\section*{An undoped cylindrical memory cell, solved with two densities}

\subsection*{The channel and its conventions}

A solid cylindrical channel of radius $R$ is surrounded by a gate stack. The channel is undoped, its mobile charge consists of electrons, and nothing varies along the axis or around it. The electrons obey Boltzmann statistics with a constant quasi-Fermi level over the cross-section. SI units are used, $q>0$ is the elementary charge, $\varepsilon_s$ the channel permittivity, $\psi$ the electrostatic potential and $n$ the electron density. Then
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{q\,n}{\varepsilon_s},\qquad
n(r)=n(0)\,e^{q[\psi(r)-\psi(0)]/kT}.
\end{equation}
Introduce the scaled quantities
\begin{equation}
\rho=\frac{r}{R},\qquad u=\frac{q[\psi(r)-\psi(0)]}{kT},\qquad
\nu=\frac{q^2R^2n}{\varepsilon_s kT},\qquad G=\rho\frac{du}{d\rho}.
\end{equation}
Write $g=G(1)$, $\nu_0=\nu(0)$ and $\nu_S=\nu(1)$. Let $Q'$ be the magnitude of the electron charge per length. Gauss's law at the channel surface gives
\begin{equation}
Q'=2\pi\varepsilon_s\frac{kT}{q}\,g .
\end{equation}

\subsection*{A balance at the surface}

\textbf{Predict:} can the surface density be found from the charge alone, before the profile is known?

Put $A=\rho^2\nu$. Poisson's equation reads $\rho\,dG/d\rho=A$, and the Boltzmann factor gives
\begin{equation}
\rho\frac{dA}{d\rho}=(2+G)A=(2+G)\,\rho\frac{dG}{d\rho}.
\end{equation}
Hence $A-2G-G^2/2$ is constant. Both $A$ and $G$ vanish on the axis, where the potential is regular, so the constant is zero. At the surface
\begin{equation}
\nu_S=2g+\frac{g^2}{2}.
\end{equation}
The answer is yes.

\subsection*{The smallest model: two nodes}

The charge also equals $q\pi R^2$ times the mean density. In scaled form, $g=\bar\nu/2$, where $\bar\nu$ is the scaled mean.

\textbf{Predict:} does one density suffice?

A single density means $\bar\nu=\nu_S$, so $\nu_S=2g$. The surface balance then requires $g^2/2=0$: the channel carries no charge. At least two densities are needed. Take one node on the axis and one at the surface, and let the model's mean be the geometric one:
\begin{equation}
\bar\nu=\sqrt{\nu_0\nu_S},\qquad g=\tfrac12\sqrt{\nu_0\nu_S}.
\end{equation}
This rule is a premise for now; the full profile will test it. Squaring it and inserting the balance yields
\begin{equation}
\nu_0=\frac{4g^2}{\nu_S}=\frac{8g}{4+g}.
\end{equation}

\textbf{Predict:} what happens on the axis as the charge grows without bound?

As $g\to\infty$, $\nu_0\to8$. The axis density saturates. Define
\begin{equation}
b=\frac{g}{4+g},\qquad 0<b<1 .
\end{equation}
Then $g=4b/(1-b)$, and the two-node solution is
\begin{equation}
Q'=8\pi\varepsilon_s\frac{kT}{q}\,\frac{b}{1-b},\qquad
n(0)=\frac{8\varepsilon_s kT}{q^2R^2}\,b,\qquad
n(R)=\frac{n(0)}{(1-b)^2}.
\end{equation}

\textbf{Check the choice of mean.} The arithmetic mean would give $g=(\nu_0+\nu_S)/4$ and therefore $\nu_0=2g-g^2/2$. This differs from $8g/(4+g)$ by a term that starts at $g^3/8$, but it turns negative for $g>4$, which no density can do.

\subsection*{Comparison with the full profile}

Now drop the nodes and keep every radius. The balance derived above holds at each $\rho$, so
\begin{equation}
\rho\frac{dG}{d\rho}=\frac{G(4+G)}{2}.
\end{equation}

\textbf{Predict:} which combination of $G$ turns this into a linear equation?

Try $w=G/(4+G)$, the quantity that became $b$ at the surface. Differentiation gives
\begin{equation}
\rho\frac{dw}{d\rho}=\frac{4}{(4+G)^2}\,\rho\frac{dG}{d\rho}=2w,
\qquad w=b\rho^2 .
\end{equation}
Solving for $G$ and integrating $du/d\rho=G/\rho$ from the axis gives
\begin{equation}
u=-2\ln(1-b\rho^2),\qquad
n(r)=\frac{8\varepsilon_s kT}{q^2R^2}\,\frac{b}{(1-b\,r^2/R^2)^2}.
\end{equation}
The scaled mean density of this profile is
\begin{equation}
\bar\nu=\int_0^1\frac{8b}{(1-b\rho^2)^2}\,2\rho\,d\rho=\frac{8b}{1-b}
=\sqrt{8b\cdot\frac{8b}{(1-b)^2}}=\sqrt{\nu_0\nu_S}.
\end{equation}
The geometric mean is thus a property of the full solution. The two-node model reproduces its charge, axis density and surface density exactly; the continuous solution adds the densities in between.

\subsection*{Numbers for a germanium channel}

Take $R=$ 10 nm and $T=$ 300 K. The static dielectric constant of germanium is 16.2 at this temperature (compiled value, Ioffe Institute). The charge scale $8\pi\varepsilon_s kT/q$ corresponds to $N_*=8\pi\varepsilon_s kT/q^2$, which is 0.582 electrons per nm. For $N'=Q'/q$ electrons per length,
\begin{equation}
b=\frac{N'}{N'+N_*}.
\end{equation}
The limiting axis density is 1.85 × 10¹⁸ cm$^{-3}$. Two charge states give:

\begin{center}
\begin{tabular}{lcc}
Quantity & State 1 & State 2\\
\hline
$N'$ (nm$^{-1}$) & 0.1 & 0.6\\
$b$ & 0.147 & 0.508\\
$n(0)$ (cm$^{-3}$) & 2.72 × 10¹⁷ & 9.40 × 10¹⁷\\
$n(R)$ (cm$^{-3}$) & 3.73 × 10¹⁷ & 3.88 × 10¹⁸
\end{tabular}
\end{center}

\textbf{Predict:} from state 1 to state 2, which grows by the larger factor, the total charge or the axis density?

The charge grows by a factor of 6 and the axis density by 3.46. The added electrons favour the surface.

The axis density levels off towards its limit while the surface density keeps rising, and the mean density stays midway between them on the logarithmic scale, as a geometric mean must. The three densities are plotted against the number of electrons per length $N'$ for the germanium channel, with $R=$ 10 nm and $T=$ 300 K held fixed.

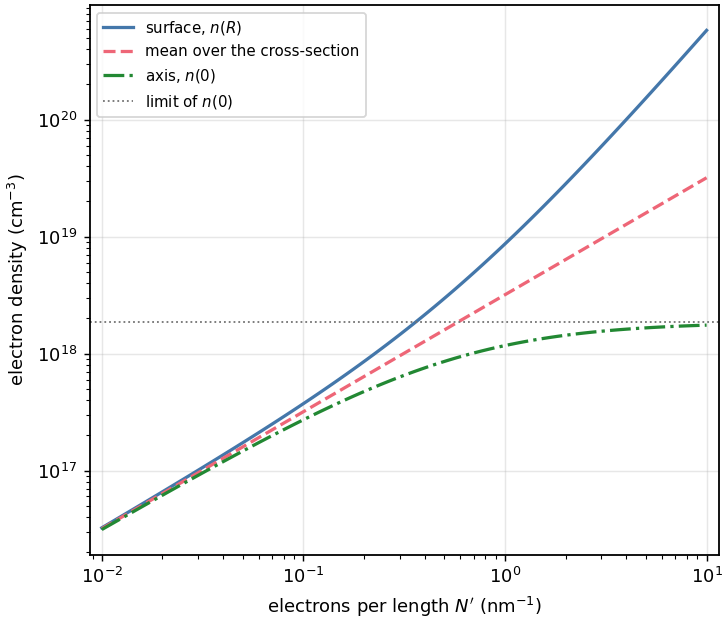

\subsection*{Adding the gate stack}

Represent the stack by one charge-free dielectric layer of thickness $t$ and permittivity $\varepsilon_d$, with no charge at its interfaces. The field magnitude in it is $Q'/(2\pi\varepsilon_d r)$. Integration from $R$ to $R+t$ gives the drop
\begin{equation}
V_d=\frac{Q'}{C'},\qquad C'=\frac{2\pi\varepsilon_d}{\ln(1+t/R)} .
\end{equation}
The potential rises from the channel to the gate. At fixed quasi-Fermi level and fixed work functions, the gate-voltage change between the two states is
\begin{equation}
\Delta V_G=\frac{kT}{q}\ln\frac{b_2(1-b_1)^2}{b_1(1-b_2)^2}+\frac{Q'_2-Q'_1}{C'} .
\end{equation}
The first term is the change in surface potential, obtained from the ratio of surface densities.

\textbf{Predict:} which term is larger here?

For an assumed thickness of 10 nm and an assumed relative permittivity of 4, the channel term is 60.5 mV and the stack term 250 mV. The stack term is larger, and the model's total change is 310 mV.

\subsection*{One last prediction}

Divide the channel at $r=R/\sqrt2$, so that the inner and outer parts have equal areas. What fraction of the electrons lies inside?

The enclosed charge is proportional to $G$. With $w=b/2$ at the dividing radius,
\begin{equation}
\frac{Q'_{\mathrm{inner}}}{Q'}=\frac{G(1/\sqrt2)}{G(1)}=\frac{1-b}{2-b}.
\end{equation}
This tends to one half as $b\to0$ and to zero as $b\to1$. In state 2 it is 0.330. The axis density approaches its ceiling while the inner half holds a vanishing share of the growing charge.